# Why the green curve turns back: the field does it, not the walls

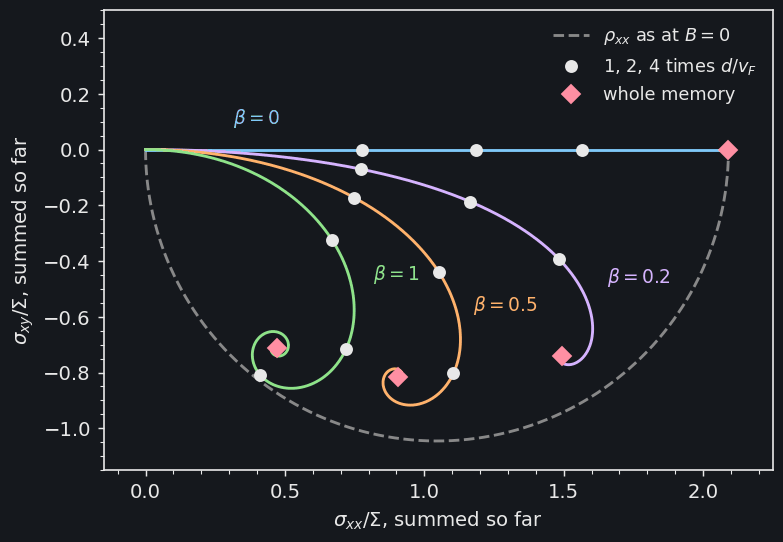

You read the leftward bend of the green curve as electrons bouncing off a wall and carrying current backwards. The blue line argues against that: it has the same walls, and it never turns back. Following one electron shows what happens instead.

The model is a free-electron film of thickness $d$, a tenth of the bulk mean free path, with perfectly diffuse walls and a magnetic field along its normal. Treat the steady electric field as a series of small kicks. Each curve adds up the current left over from kicks of increasing age, and the white dots mark ages of 1, 2 and 4 times $d/v_F$. The parameter $\beta$ is the angle, in radians, through which the magnetic field turns a velocity in one time $d/v_F$.

Take $\beta=1$ and an electron just leaving the bottom wall with $v_z=v_F/5$. Kick it along the electric force.

- **Age 0.** Its extra velocity lies along the force, so the green curve sets off to the right.
- **Age $\pi/2\approx1.6$.** The extra velocity has turned by 90° and adds nothing to $\sigma_{xx}$. Find the rightmost point of the green curve: it falls between the first two dots, as it should.
- **Ages 1.6 to 4.7.** The extra velocity now points partly backwards, and the curve runs left. Our electron is still inside the film.
- **Age 5.** If no bulk collision has intervened (the chance is $e^{-0.5}\approx0.6$), it reaches the top wall. A diffuse wall erases the kick: from then on the average contribution is zero, not negative.

So the walls and bulk collisions set how long each step of the curve is, while the magnetic field sets only its direction. All four curves therefore have the same total length, which you can read off the end of the blue line. The green one is that line coiled up.

You can check this on the other curves. At $\beta=0.5$ the quarter turn takes until age 3.1, and at $\beta=0.2$ until 7.9. See where the rightmost points of the orange and purple curves sit relative to their dots.

(The plot shows $\sigma_{xy}=-\sigma_{yx}$, so its clockwise coil mirrors the real rotation, which is anticlockwise with $\mathbf B$ pointing at you.)

One consequence for your resistivity estimate: don't use $1/\sigma_{xx}$. From the green diamond,

$$\rho_{xx}\Sigma=\frac{0.47}{0.47^2+0.71^2}\approx0.65,$$

against $1/2.09\approx0.48$ without the field, where $\Sigma$ is the conductivity unit of the axes. Thus $\sigma_{xx}$ falls by a factor of more than four, yet the resistivity rises by only about 35%. Much of the current has been turned sideways rather than lost, and when the sample edges block that sideways current, the Hall field makes up for most of the drop.